Dear colleague,

Tilting the easy axis of a perpendicular magnet by an angle $\beta$ from the film normal toward the injected spin polarisation makes one of its two rest states unstable under a damping-like torque, without an applied field. The low-damping threshold is

$$H_{\rm DL}^{c}=\frac{\alpha H_k}{\sin\beta}\qquad(\alpha\to0\ \text{at fixed }\beta).$$

Below I derive it, show that crossing it reverses the magnet, and put numbers to your tilted layer.

## Premises and conventions

The magnet is a single macrospin with unit vector $\mathbf m$, at zero temperature, with no applied field and no field-like torque. The film normal is $\mathbf z$. The unit vector $\boldsymbol\sigma$ lies in the film plane and gives the direction of the magnetic moment carried by the injected spins. The easy axis is

$$\mathbf n=\cos\beta\,\mathbf z+\sin\beta\,\boldsymbol\sigma,\qquad 0<\beta<\pi/2 .$$

The total anisotropy, magnetostatic part included, is taken as uniaxial about $\mathbf n$, with energy density $-\tfrac12\mu_0M_sH_k(\mathbf m\cdot\mathbf n)^2$. Its effective field is $H_k(\mathbf m\cdot\mathbf n)\,\mathbf n$. Fields are in A/m, and $\gamma>0$ is $\mu_0$ times the magnitude of the gyromagnetic ratio. The equation of motion is

$$\frac{d\mathbf m}{dt}=-\gamma H_k(\mathbf m\cdot\mathbf n)\,\mathbf m\times\mathbf n-\gamma H_{\rm DL}\,\mathbf m\times(\mathbf m\times\boldsymbol\sigma)+\alpha\,\mathbf m\times\frac{d\mathbf m}{dt}.$$

Since $-\mathbf m\times(\mathbf m\times\boldsymbol\sigma)=\boldsymbol\sigma-(\mathbf m\cdot\boldsymbol\sigma)\mathbf m$, a positive $H_{\rm DL}$ pushes $\mathbf m$ toward $\boldsymbol\sigma$. The unfavoured state is therefore the one near $-\mathbf n$, where $\mathbf m\cdot\boldsymbol\sigma=-\sin\beta$.

I use the abbreviations

$$h=H_{\rm DL}/H_k,\quad u=\mathbf m\cdot\mathbf n,\quad s=\mathbf m\cdot\boldsymbol\sigma,$$

and let a prime denote the derivative with respect to $\gamma H_kt$.

## Step 1: solve for the velocity

Let $\mathbf A=-u\,\mathbf m\times\mathbf n-h\,\mathbf m\times(\mathbf m\times\boldsymbol\sigma)$, so that $\mathbf m'=\mathbf A+\alpha\,\mathbf m\times\mathbf m'$. Take the cross product with $\mathbf m$. Because $\mathbf m'$ is perpendicular to $\mathbf m$, $\mathbf m\times(\mathbf m\times\mathbf m')=-\mathbf m'$, and hence

$$\mathbf m\times\mathbf m'=\mathbf m\times\mathbf A-\alpha\,\mathbf m'.$$

Substituting this back gives $(1+\alpha^2)\mathbf m'=\mathbf A+\alpha\,\mathbf m\times\mathbf A$. Written out,

$$(1+\alpha^2)\mathbf m'=-u\,\mathbf m\times\mathbf n+\alpha h\,\mathbf m\times\boldsymbol\sigma+\alpha u(\mathbf n-u\mathbf m)+h(\boldsymbol\sigma-s\mathbf m).\tag{1}$$

The first two terms circulate; the last two are gradients on the unit sphere. That division yields the stability condition.

## Step 2: locate the unfavoured equilibrium

The vectors $\mathbf A$ and $\mathbf m\times\mathbf A$ are perpendicular and equally long, so $\mathbf m'=0$ requires $\mathbf A=0$:

$$u\,\mathbf m\times\mathbf n=-h\,\mathbf m\times(\mathbf m\times\boldsymbol\sigma).$$

The scalar product with $\mathbf n$ removes the left side. On the right, $\mathbf n\cdot[\mathbf m\times(\mathbf m\times\boldsymbol\sigma)]=us-\sin\beta$. Thus, for $h\neq0$,

$$us=\sin\beta.\tag{2}$$

Equating the squared lengths of the two sides gives

$$u^2(1-u^2)=h^2(1-s^2).\tag{3}$$

At $h=0$ the state $-\mathbf n$ is an equilibrium. Near it, (1) with $\alpha=h=0$ is a rotation of the small displacement at unit rate. The matrix of this rotation has determinant 1 and is invertible, so the implicit function theorem gives one equilibrium near $-\mathbf n$ for each sufficiently small $h$.

Write $u=-w$ there, with $w$ close to 1. Equation (2) gives $s=-\sin\beta/w$, and (3) becomes

$$w^2(1-w^2)=h^2\left(1-\frac{\sin^2\beta}{w^2}\right),\qquad\text{so}\qquad 1-w^2=h^2\cos^2\beta+O(h^4).\tag{4}$$

The torque thus changes $w$ at second order in $h$.

## Step 3: find the trace of the linearised motion

At a fixed point, the trace of the linearised flow equals the surface divergence of the velocity field. In general coordinates the divergence also contains the velocity multiplied by derivatives of the area element, but that part vanishes where the velocity does.

The divergence of each term in (1) follows from three facts on the unit sphere:

- The gradient of $s$ is $\boldsymbol\sigma-s\mathbf m$, and its divergence is $-2s$, because $s$ is a spherical harmonic of degree one.
- The gradient of $u^2/2$ is $u(\mathbf n-u\mathbf m)$. Its divergence is $|\nabla u|^2+u\nabla^2u=(1-u^2)-2u^2=1-3u^2$.
- For a smooth function $f$, the field $\mathbf m\times\nabla f$ has zero divergence. The terms $u\,\mathbf m\times\mathbf n$ and $\mathbf m\times\boldsymbol\sigma$ have this form, with $f=u^2/2$ and $f=s$.

Therefore

$$(1+\alpha^2)\,\nabla\cdot\mathbf m'=\alpha(1-3u^2)-2hs.\tag{5}$$

Precession does not contribute, even though the torque has displaced the equilibrium. Inserting $u=-w$ and $s=-\sin\beta/w$ gives the trace $T$ at the unfavoured state:

$$(1+\alpha^2)T=\frac{2h\sin\beta}{w}-\alpha(3w^2-1).\tag{6}$$

## Step 4: obtain the threshold

The determinant of the linearised motion tends to 1 as $\alpha$ and $h$ tend to zero, while $T$ tends to zero. For sufficiently small $\alpha$ and $h$ the two eigenvalues are therefore a complex-conjugate pair with real part $T/2$. The equilibrium is stable for $T<0$ and unstable for $T>0$.

By (4), $w=1+O(h^2)$. With $h$ of order $\alpha$, (6) becomes

$$T=2(h\sin\beta-\alpha)+O(\alpha^3).$$

The sign changes at $h\sin\beta=\alpha$ to leading order, which is the stated threshold. In physical time, the amplitude of a small precession grows at the leading-order rate $\gamma(H_{\rm DL}\sin\beta-\alpha H_k)$.

The next term follows from the same equations. Setting $T=0$ in (6) gives

$$h\sin\beta=\frac{\alpha}{2}\,w(3w^2-1).\tag{7}$$

With $x=1-w^2$, the factor $w(3w^2-1)/2=\sqrt{1-x}\,(2-3x)/2$ expands as $1-2x+O(x^2)$. Using $x=h^2\cos^2\beta$ from (4) and $h=\alpha/\sin\beta$ in this small term,

$$\frac{H_{\rm DL}^{c}}{H_k}=\frac{\alpha}{\sin\beta}\left[1-2\alpha^2\cot^2\beta+O(\alpha^4)\right].\tag{8}$$

The correction term $2\alpha^2\cot^2\beta$ is small when $\alpha\cot\beta$ is small, which holds when $\alpha$ tends to zero at fixed $\beta$.

## Step 5: show that the instability reverses the magnet

An unstable state could in principle feed a steady precession instead of a reversal. To examine this, set $h=k\alpha/\sin\beta$ and let $\alpha\to0$ at fixed $k$ and $\beta$. Let $\mathbf f=\boldsymbol\sigma\times\mathbf z$. The scalar product of (1) with $\mathbf n$ is

$$(1+\alpha^2)u'=\alpha h\cos\beta\,(\mathbf m\cdot\mathbf f)+\alpha u(1-u^2)+h(\sin\beta-us).\tag{9}$$

**Leaving the neighbourhood of $-\mathbf n$.** Take $k>1$. The right side of (5) is $\alpha[1-3u^2-2ks/\sin\beta]$. Its bracket equals $2(k-1)>0$ at $-\mathbf n$ and does not depend on $\alpha$, so it remains positive in a cap of fixed size around $-\mathbf n$. A closed orbit in this cap would enclose a region with positive total divergence but zero flux through its edge, which the divergence theorem forbids. For small $\alpha$ the cap holds one equilibrium, and it repels. By the Poincaré–Bendixson theorem, every trajectory in the cap other than the equilibrium itself leaves it.

**Climbing toward the equator.** Away from $u=0$, the leading motion is uniform rotation about $\mathbf n$ at rate $u$, while $u$ itself changes at order $\alpha$. The averaging theorem then applies over times of order $1/\alpha$. With $\psi$ the rotation angle,

$$s=u\sin\beta+\sqrt{1-u^2}\,\cos\beta\cos\psi,\qquad \mathbf m\cdot\mathbf f=\sqrt{1-u^2}\,\sin\psi .$$

Averaging (9) over $\psi$ gives, to leading order,

$$\overline{u'}=(1-u^2)(\alpha u+h\sin\beta)=\alpha(1-u^2)(u+k).\tag{10}$$

For $k>1$ this is positive for all $-1<u<0$. The factor $u+k$ is smallest toward $u=-1$, where it tends to $k-1$, so the condition $k>1$ for instability also keeps the averaged drift upward throughout the climb.

**Crossing the equator.** Near $u=0$ the rotation is slow and averaging no longer applies, so I bound (9) directly. Let $u_0=\tfrac14\sin\beta$, and use (10) up to $u=-u_0/2$, which carries the trajectory into the band $|u|\le u_0$. In that band $|us|\le u_0$. Also $\alpha<h$, because $h=k\alpha/\sin\beta$ with $k>1$. Hence

$$(1+\alpha^2)u'\ge h(\sin\beta-2u_0-\alpha\cos\beta)=h\left(\tfrac12\sin\beta-\alpha\cos\beta\right).$$

This is positive for $\alpha<\tfrac12\tan\beta$. The magnet crosses $u=0$ upward and cannot cross back while the torque acts. When the torque is switched off afterwards, (9) reduces to $(1+\alpha^2)u'=\alpha u(1-u^2)>0$, and $\mathbf m$ relaxes to $+\mathbf n$.

**Below threshold.** For $0<k<1$, (10) is negative throughout $-1<u<-k$. A magnet starting from rest at $-\mathbf n$ would have to cross this ring against the averaged drift, so it does not reverse. The instability threshold and the switching threshold therefore coincide to leading order.

The plot below shows the averaged drift (10), divided by $\alpha$, against $u$ for $k$ = 0.5, 1 and 1.5; at fixed $k$ this ratio depends on neither $\alpha$ nor $\beta$. Below threshold the drift is negative between $u=-1$ and $u=-k$, which holds the magnet near $-\mathbf n$. Above threshold it is positive over the whole range shown.

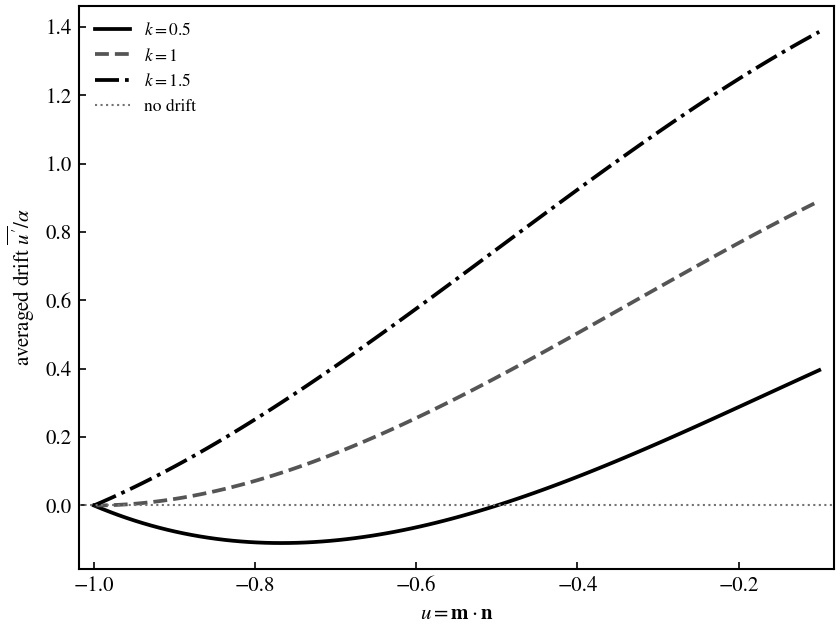

**Reversing the current.** This replaces $\boldsymbol\sigma$ by $-\boldsymbol\sigma$ in the torque. The anisotropy is unchanged by $\mathbf n\to-\mathbf n$, so the same derivation applies with the two rest states exchanged. The state $+\mathbf n$ then loses stability at the same magnitude of $H_{\rm DL}$, and the two current polarities write the two states.

## Step 6: convert the threshold to a current density

Let $J$ be the charge current density in the heavy-metal layer, and $\theta$ the ratio of absorbed spin current, in charge units, to $J$. Each electron carries spin $\hbar/2$, and the magnet of thickness $d$ absorbs the transverse part completely. Angular-momentum balance per unit area then reads

$$\mu_0M_sd\,H_{\rm DL}=\frac{\hbar\,\theta J}{2e}.$$

Inserting the leading-order threshold gives

$$J_c=\frac{2e\,\mu_0M_sd}{\hbar\,\theta}\,\frac{\alpha H_k}{\sin\beta}.\tag{11}$$

## Numerical illustration: your tilted layer

I model the obliquely grown Co/Pt film as a macrospin with $\beta$ = 15° toward $\boldsymbol\sigma$. The other inputs are assumed model parameters:

| Assumed quantity | Value |
|---|---|
| damping $\alpha$ | 0.02 |
| anisotropy field $\mu_0H_k$ | 0.5 T |
| magnetisation $M_s$ | 10⁶ A/m |
| magnetic thickness $d$ | 1 nm |
| spin-current ratio $\theta$ | 0.1 |

The leading-order result is $H_{\rm DL}^{c}/H_k$ = 0.0773, or $\mu_0H_{\rm DL}^{c}$ = 38.6 mT. The correction in (8) lowers this by 1.1 percent. Solving (4) and (7) together numerically gives 38.2 mT.

By (11), the leading-order threshold corresponds to a current density of 1.17 × 10¹² A/m² in the heavy-metal layer. This is the value for the model with the parameters in the table.